# Delay-independent stability of the recipe-matched EWMA controller: solution key

**Problem.** Exposure dose $x_t$ controls a printed linewidth $y_t=\alpha+bx_t$, with constant $\alpha$ and $b$. The controller uses a fixed slope $b_0\neq0$ and the recipe $x_t=(T-a_t)/b_0$ for target $T$. After run $t$ it pairs the measurement of run $t-d$ with the dose that made it:

$$a_{t+1}=(1-L)a_t+L\,(y_{t-d}-b_0x_{t-d}),\qquad 0<L<1,\quad d=0,1,2,\dots$$

Find the stability limits, their scaling and their crossovers. Evaluate them for $r=b/b_0=2.3$, with an assumed weight $L=0.3$ and an assumed long delay of $20$ runs. Stable means that all characteristic roots satisfy $|z|<1$.

## (a) Dimensionless groups

Since $y_{t-d}-b_0x_{t-d}=\alpha+(r-1)(T-a_{t-d})$, the deviation $e_t$ of $a_t$ from its fixed point (for $r\ne0$) obeys

$$e_{t+1}=(1-L)e_t+L(1-r)e_{t-d},\qquad y_t-T=-r\,e_t .$$

Linewidth and dose units cancel in $r$. With time counted in runs, the groups are $L$, $r$ and $d$. Setting $e_t\propto z^t$ and $q=1-L$ gives

$$z^d(z-q)=L(1-r).\tag{1}$$

## (b) Stability criterion

**$r\le0$.** The polynomial $z^{d+1}-qz^d-L(1-r)$ equals $Lr\le0$ at $z=1$ and grows without bound as $z\to\infty$. It has a real root $z\ge1$: not stable.

**$0<r<1$.** For $|z|\ge1$, $|z^d(z-q)|\ge L>L(1-r)$. No root lies there: stable.

**$r\ge1$.** Put $k=L(r-1)$. At $k=0$ the roots are $q$ and $0$. A root $z=e^{i\theta}$, $0\le\theta\le\pi$, requires

$$k=|e^{i\theta}-q|,\qquad d\theta+\varphi(\theta)=\pi,3\pi,\dots,\qquad \varphi=\arg(e^{i\theta}-q).$$

Both $|e^{i\theta}-q|$ and $\varphi$ increase with $\theta$, so the first crossing is at the phase $\pi$. Call its angle $\theta_d>0$ and its gain $k_d>L$. On the circle,

$$\frac{d\ln|z|}{d\ln k}=\operatorname{Re}\frac{1}{d+z/(z-q)}>0,$$

because $\operatorname{Re}[z/(z-q)]=(1-q\cos\theta)/|z-q|^2>0$. Roots cross outwards and do not return. The loop is stable if and only if $k<k_d$.

For $r\le2$, $k\le L<k_d$ for every $d$. For $r>2$ and $Lr<2$, the modulus condition gives

$$\sin\frac{\theta_*}{2}=\frac L2\sqrt{\frac{r(r-2)}{1-L}},\qquad \cos\varphi_*=\frac{1}{r-1}\left[1-\frac{Lr(r-2)}{2(1-L)}\right],$$

$$\boxed{\text{stable}\iff d<d_c=\frac{\pi-\varphi_*}{\theta_*}}\tag{2}$$

For $Lr\ge2$, $k\ge2-L\ge k_d$, so no delay is stable. Hence **the loop is stable for every $d$ if and only if $0<r\le2$**.

The critical delay $d_c$ from (2) is plotted against the slope ratio $r$ for the fixed weights $L=0.1$, $0.3$ and $0.5$; the loop is stable below each curve. All three curves rise steeply as $r$ falls towards 2, and a larger weight lowers the critical delay. The horizontal line marks the assumed long delay of $20$ runs, which is stable only where it lies below the curve.

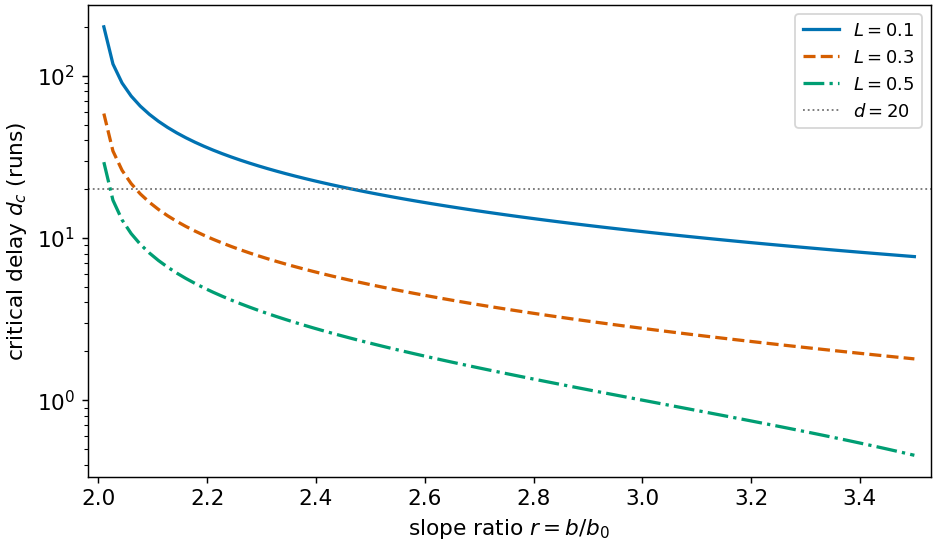

## (c) Regimes of the slope ratio $r$

**Small $r$.** Expanding (1) about $z=1$ gives the slowest root $z=1-\delta$:

$$\delta=\frac{Lr}{1+Ld}+\frac{d[2+L(d-1)]}{2(1+Ld)^3}(Lr)^2+O(r^3).$$

The leading settling time is $1/\delta=1/(Lr)+d/r$ runs.

**$r=2+\epsilon$, $\epsilon\to0^+$.** Here $\theta_*\simeq L\sqrt{2\epsilon/(1-L)}$ and $\varphi_*\simeq\sqrt{2\epsilon/(1-L)}$, so

$$d_c=\frac{\pi}{L}\sqrt{\frac{1-L}{2\epsilon}}-\frac1L+O(\sqrt\epsilon).\tag{3}$$

**Large $r$ at fixed $d$.** The limiting weight $L_c$ is small. In (1), use $\ln(z-1+L)=\ln(z-1)+L/(z-1)+O(L^2)$ and $1/(z-1)=-\tfrac12[1+i\cot(\theta/2)]$. At order zero $\theta_0=\pi/(2d+1)$ and $k_d=\kappa=2\sin(\theta_0/2)$. At first order $\theta$ shifts by $L\cot(\theta_0/2)/(2d+1)$, so

$$k_d=\kappa(1+cL),\quad c=\frac{\cot^2(\theta_0/2)}{4d+2}-\frac12,\qquad L_c=\frac{\kappa}{r}+\frac{\kappa(1+\kappa c)}{r^2}+O(r^{-3}).$$

## (d) Regimes of the weight $L$

**Small $L$, fixed $d$ and $r$.** The slowest root is

$$z=1-Lr-d\,r(r-1)L^2+O(L^3).$$

**Small $L$, critical delay at $r>2$.** With $s=\sqrt{r(r-2)}$, $\theta_*=Ls(1+L/2)+O(L^3)$ and $\varphi_*=\arccos\frac1{r-1}+Ls/2+O(L^2)$. Therefore

$$d_c=\frac{D}{L}-\frac{1+D}{2}+O(L),\qquad D(r)=\frac{\arccos[-1/(r-1)]}{\sqrt{r(r-2)}}.\tag{4}$$

**$L\to1$.** Now $q\to0$, $\varphi=\theta+q\sin\theta+O(q^2)$ and $k_d=1-q\cos\frac{\pi}{d+1}+O(q^2)$. The largest slope ratio is

$$r_c=1+\frac{k_d}{L}=2+(1-L)\left(1-\cos\frac{\pi}{d+1}\right)+O((1-L)^2).$$

## (e) Regimes of the delay $d$

**Small $d$, $r>2$.** For $d=0$, $z=1-Lr$ requires $L<2/r$. For $d=1$, the conjugate roots reach the circle when their product $k$ is 1, so $L<1/(r-1)$. The first step of delay lowers the gain limit from $k=2-L$ to $k=1$.

**Large $d$.** Inverting (3) and (4) gives the two boundaries

$$r_c-2\simeq\frac{\pi^2(1-L)}{2(1+Ld)^2},\qquad L_c\simeq\frac{D}{d+(1+D)/2}.\tag{5}$$

For $r>2$, put $z=e^{\sigma/d}$ in (1). Then

$$\sigma=[\ln(r-1)+i\pi]\left(1-\frac1{Ld}\right)+O(d^{-2}).$$

Any root with $|z|>1$ obeys $|z|^d=k/|z-q|<r-1$. The amplification per delay therefore tends to $r-1$ from below.

## (f) Crossovers

A crossover is placed where two competing terms have equal magnitude.

| Competing terms | Crossover |
|---|---|
| filter and delay parts of the settling time, small $r$ | $Ld=1$ |
| first two terms of $1-z$, small $L$, $r>1$ | $Ld(r-1)=1$ |
| two terms of (3) | $r-2=\pi^2(1-L)/2$ |
| two terms of (4) | $L=2D/(1+D)$ |
| two terms of $L_c$, large $r$ | $r=\lvert1+\kappa c\rvert$ |
| two terms of $\sigma$, large $d$ | $Ld=1$ |

## (g) Numbers for the dose loop

These values belong to the model with $r=2.3$ and $L=0.3$.

| Quantity | Value |
|---|---|
| $D$ | 2.95 |
| $d_c$ from (2) | 7.65 runs |
| $d_c$ from the two terms of (4) | 7.85 runs |
| largest stable integer delay | 7 runs |
| smallest unstable integer delay | 8 runs |
| $Ld(r-1)$ at $d=20$ | 7.80 |
| $r_c$ at $d=20$, from $k_d$ | 2.07 |
| $r_c$ at $d=20$, from (5) | 2.07 |

The delay of 20 runs exceeds $d_c$, so the loop is unstable. Equation (1) has a root pair with $|z|=1.0086$, which multiplies the linewidth error envelope by 1.19 per delay; the bound is $r-1=1.30$.

Both $\theta_*$ and $\varphi_*$ increase with $L$, so $d_c$ decreases with $L$. At this delay and slope ratio, stability is restored for $L<0.134$, found by solving $d_c=d$; the estimate (5) gives 0.134. Alternatively, keeping $L=0.3$, a revised model slope $b_0$ that brings $r$ into $0<r\le2$ makes the loop stable for every delay.